# Do fixed-cell and zero-stress supercells bracket the dilute vacancy energy?

## Question

I want the formation energy of a single neutral vacancy in tungsten, in the dilute limit. I have no measured constants at hand, so I use a model metal in its place. It is body-centred cubic and elastically isotropic, and these parameters are assumed:

- bulk modulus $K$ = 300 GPa and shear modulus $\mu$ = 160 GPa
- cubic lattice parameter $a$ = 0.32 nm
- elastic dipole $P_{ij}=P\,\delta_{ij}$ with $P$ = −10 eV

The supercell is a cube of $m\times m\times m$ conventional cells. I can hold it at the size of the perfect crystal, which gives an energy $E_V$, or relax it to zero mean stress, which gives $E_p$. On which side of the dilute limit $E_\infty$ does each energy lie, and by how much?

## Answer

The dilute limit lies between the two: $E_p<E_\infty<E_V$. The six problems below derive both distances and then put in your numbers.

**Conventions.** Repeated indices are summed. Tensile stress is positive. $\Omega$ is the volume of the perfect-crystal supercell, $\mathbf R$ are its lattice vectors and $\mathbf q$ its reciprocal vectors, including the factor $2\pi$. The dipole is $P_{ij}=-\partial E/\partial\varepsilon_{ij}$ at zero mean strain $\varepsilon_{ij}$, so a defect that pulls the lattice inward has $P<0$.

**Premises.** The medium is linear elastic with $K>0$ and $\mu>0$. The vacancy acts on it through a fixed dipole. All other contributions to the energy are independent of $\Omega$.

### Problem 1: the elastic energy as a sum over waves

Spread the dipole over a normalised Gaussian $g(\mathbf r)$ of width $w$, whose Fourier transform is $\hat g(q)=e^{-w^2q^2/2}$. Find the relaxed elastic energy in a fixed periodic cell and in an infinite medium.

**Solution.** The energy to be minimised over the displacement $\mathbf u$ is

$$E[\mathbf u]=\frac12\int C_{ijkl}\,\partial_ju_i\,\partial_lu_k\,d^3r-P_{ij}\int g\,\partial_ju_i\,d^3r .$$

In a fixed cell $\mathbf u$ is periodic, so $\mathbf u(\mathbf r)=\sum_{\mathbf q}\mathbf u_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. The term $\mathbf q=0$ is a rigid translation and costs nothing. Define

$$D_{ik}=C_{ijkl}\,q_jq_l,\qquad G=D^{-1},\qquad b_i=P_{ij}q_j .$$

Write $\mathbf u_{\mathbf q}=\mathbf s+i\mathbf c$ with real $\mathbf s$ and $\mathbf c$. Since $\mathbf u$ is real, $\mathbf u_{-\mathbf q}=\mathbf u_{\mathbf q}^*$, and the pair $\pm\mathbf q$ contributes

$$\Omega\,(\mathbf s\cdot D\mathbf s+\mathbf c\cdot D\mathbf c)+2\hat g\,\mathbf b\cdot\mathbf c .$$

The matrix $D$ is positive definite, so the minimum is at $\mathbf s=0$ and $\mathbf c=-\hat g\,G\mathbf b/\Omega$. Its value is $-\hat g^2\,\mathbf b\cdot G\mathbf b/\Omega$ per pair, or half of that per wave vector:

$$E_V^{\rm el}=-\frac1{2\Omega}\sum_{\mathbf q\neq0}\hat g^2\,P_{ij}q_j\,G_{ik}(\mathbf q)\,q_lP_{kl}.$$

For one defect in an infinite medium with decaying displacements, the same minimisation runs over a Fourier integral, and $\Omega^{-1}\sum_{\mathbf q\ne0}$ becomes $\int d^3q/(2\pi)^3$. The parts of the energy that do not depend on $\Omega$ cancel in the difference:

$$E_V-E_\infty=-\frac12\left[\frac1\Omega\sum_{\mathbf q\neq0}-\int\!\frac{d^3q}{(2\pi)^3}\right]\hat g^2\,P_{ij}q_j\,G_{ik}\,q_lP_{kl}.$$

### Problem 2: the summand in an isotropic medium

Show that a vacancy which keeps its cubic site symmetry has $P_{ij}=P\delta_{ij}$. Then evaluate $P_{ij}q_jG_{ik}q_lP_{kl}$.

**Solution.** A half turn about $z$ reverses the signs of $P_{xz}$ and $P_{yz}$, so invariance makes them vanish. A half turn about $x$ removes $P_{xy}$ in the same way. The threefold rotations about the cube diagonals permute $x$, $y$ and $z$, so the three diagonal elements are equal. This gives $P_{ij}=P\delta_{ij}$ and $\mathbf b=P\mathbf q$.

With the Lamé constant $\lambda=K-2\mu/3$, the isotropic stiffness is $C_{ijkl}=\lambda\delta_{ij}\delta_{kl}+\mu(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})$. Contraction with $q_jq_l$ gives

$$D_{ik}=\mu q^2\delta_{ik}+(\lambda+\mu)\,q_iq_k .$$

The vector $\mathbf q$ is an eigenvector of this matrix:

$$D\mathbf q=Mq^2\,\mathbf q,\qquad M=\lambda+2\mu=K+\tfrac43\mu .$$

Hence $G\mathbf q=\mathbf q/(Mq^2)$, and

$$P_{ij}q_j\,G_{ik}\,q_lP_{kl}=\frac{P^2}{M}.$$

The summand depends on neither the length nor the direction of $\mathbf q$. The stiffness $M$ is the longitudinal modulus, because each wave displaces the medium along its own wave vector.

### Problem 3: the sum minus the integral

Evaluate the bracket of Problem 1 for this constant summand, and take the limit of a point dipole.

**Solution.** With $\hat g^2=e^{-w^2q^2}$, Poisson's summation formula reads

$$\frac1\Omega\sum_{\text{all }\mathbf q}e^{-w^2q^2}=\sum_{\mathbf R}f(\mathbf R),\qquad f(\mathbf R)=\frac{e^{-R^2/4w^2}}{(4\pi w^2)^{3/2}} .$$

The term $\mathbf R=0$ equals the integral $\int d^3q\,e^{-w^2q^2}/(2\pi)^3$ and cancels against it. Leaving out $\mathbf q=0$ on the left removes $1/\Omega$. What remains is

$$\frac1\Omega\sum_{\mathbf q\ne0}e^{-w^2q^2}-\int\!\frac{d^3q}{(2\pi)^3}\,e^{-w^2q^2}=-\frac{1-\eta}{\Omega},\qquad \eta=\Omega\sum_{\mathbf R\neq0}f(\mathbf R).$$

The quantity $\eta$ measures the overlap of the smeared dipole with its images. For a cube of side $L$ it factorises:

$$\eta=\frac{3\delta+3\delta^2+\delta^3}{(4\pi w^2/L^2)^{3/2}},\qquad \delta=2\sum_{n\ge1}e^{-n^2L^2/4w^2}.$$

For an assumed ratio $w/L$ = 0.3 this gives $\eta$ = 0.350. For an assumed ratio of 0.1 it gives 1.87 × 10⁻⁹. As $w/L\to0$ the exponential outweighs the inverse power, so $\eta\to0$. In this point-dipole limit

$$\boxed{E_V-E_\infty=\frac{P^2}{2\Omega\,(K+4\mu/3)}>0}$$

for $P\neq0$. The positive sign comes from the missing wave $\mathbf q=0$. The sum over $\mathbf R\neq0$ vanishes in this limit for any fixed cell shape, so the result depends on the cell through its volume alone.

### Problem 4: relaxing the cell

Let the cell strain homogeneously until its mean stress vanishes. Find $E_p-E_\infty$.

**Solution.** Add $\varepsilon_{ij}r_j$ to the periodic displacement. The periodic part of the strain averages to zero, so it has no cross term with $\varepsilon_{ij}$ in the elastic energy. Because $g$ is normalised, the coupling to the dipole is $-P\theta$, where $\theta=\varepsilon_{kk}$. With the traceless part $\varepsilon'_{ij}$ of the strain,

$$E(\varepsilon)=E_V-P\theta+\Omega\left[\frac{K\theta^2}{2}+\mu\,\varepsilon'_{ij}\varepsilon'_{ij}\right].$$

The minimum has $\varepsilon'_{ij}=0$ and $\theta=P/(K\Omega)$, and therefore

$$E_p=E_V-\frac{P^2}{2\Omega K}.$$

Inserting the result of Problem 3 gives

$$\boxed{E_p-E_\infty=\frac{P^2}{2\Omega}\left[\frac1{K+4\mu/3}-\frac1K\right]=-\frac{P^2}{2\Omega}\,\frac{4\mu/3}{K(K+4\mu/3)}<0}$$

The sign follows from $K>0$, $\mu>0$ and $P\neq0$.

The same energy function yields the dipole from a fixed-cell run. At $\varepsilon_{ij}=0$ the mean stress is $\Omega^{-1}\partial E/\partial\varepsilon_{ij}=-P\delta_{ij}/\Omega$. The pressure of the fixed cell is thus $p=P/\Omega$, and $P=p\,\Omega$.

### Problem 5: where the dilute limit lies

Explain why the two energies fall on opposite sides of $E_\infty$, and express $E_\infty$ through $E_V$ and $E_p$.

**Solution.** Consider a homogeneous strain $e$ along one axis, with the lateral dimensions held. It changes the energy by $-Pe+\tfrac12\Omega Me^2$, whose minimum is $-P^2/(2\Omega M)$. This is exactly what the fixed cell lacks relative to the dilute limit.

A cell that is free to strain in all directions gains $P^2/(2\Omega K)$ instead. That gain is larger because $K<M$. The fixed cell therefore relaxes too little, and the stress-free cell relaxes too much.

Dividing the two energy differences gives

$$\frac{E_V-E_\infty}{E_V-E_p}=\frac KM,\qquad\text{so}\qquad E_\infty=E_V-\frac{K}{K+4\mu/3}\,(E_V-E_p).$$

The weight $K/M$ lies between 0 and 1, which is the bracketing. It contains neither $P$ nor $\Omega$. The dilute limit is closer to $E_p$ when $K/M>1/2$, that is, when $K>4\mu/3$.

Both differences scale as $1/\Omega$. As the cell grows, $E_V$ falls towards $E_\infty$ and $E_p$ rises towards it.

This approach to the dilute limit from both sides is plotted against $m$, drawn as a continuous variable, for point dipoles in the model metal with $K$ = 300 GPa, $\mu$ = 160 GPa, $a$ = 0.32 nm and $P$ = −10 eV. The fixed-cell energy stays above $E_\infty$ and the zero-stress energy below it, with the zero-stress energy closer at every size shown.

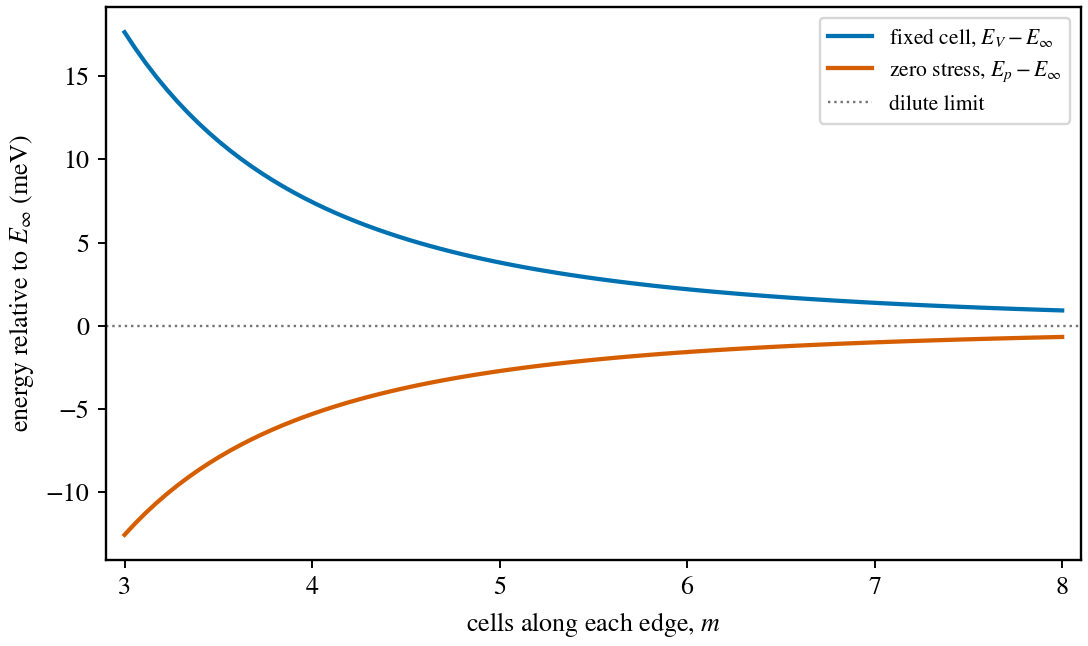

### Problem 6: your vacancy

Apply the results to the model metal in the point-dipole limit. Suppose that the fixed cell with $m=4$ returns a formation energy of 3.3 eV, a made-up reading. Find $E_\infty$, and find the cell size at which each error drops below 1 meV.

**Solution.** The longitudinal modulus is $M=K+4\mu/3$ = 513 GPa. The cell volume is $\Omega=(ma)^3$, and a body-centred cubic supercell has two sites in each conventional cell. The two boxed formulas give:

| $m$ | sites | $E_V-E_\infty$ (meV) | $E_p-E_\infty$ (meV) |
|---|---|---|---|
| 2 | 16 | 59.5 | −42.3 |
| 3 | 54 | 17.6 | −12.5 |
| 4 | 128 | 7.44 | −5.29 |
| 6 | 432 | 2.20 | −1.57 |

For $m=4$ the dilute formation energy follows from the reading by subtraction:

$$E_\infty=E_V-\frac{P^2}{2\Omega M}.$$

The result is 3.2926 eV. The stress-free cell of the same size would return $E_p$ = 3.2873 eV. The weight is $K/M$ = 0.584, so the dilute limit is closer to the stress-free value.

The fixed cell with $m=4$ carries a pressure $p=P/\Omega$ of −0.764 GPa. The negative sign means that the cell is under tension. When released, it changes its volume by $\Omega\theta=P/K$, which is −0.326 times the volume per site $a^3/2$. The cell contracts.

For a tolerance $\tau$, the condition $E_V-E_\infty<\tau$ becomes

$$m>\frac1a\left(\frac{P^2}{2M\tau}\right)^{1/3}.$$

With $\tau$ = 1 meV the smallest integer is $m$ = 8, a supercell of 1024 sites. For the stress-free cell, $1/M$ is replaced by $1/K-1/M$, and the smallest integer is $m$ = 7, with 686 sites.

These numbers belong to the model metal with its assumed constants, not to tungsten. For another isotropic metal, replace $K$, $\mu$, $a$ and $P$. The order $E_p<E_\infty<E_V$ stays the same under the stated premises.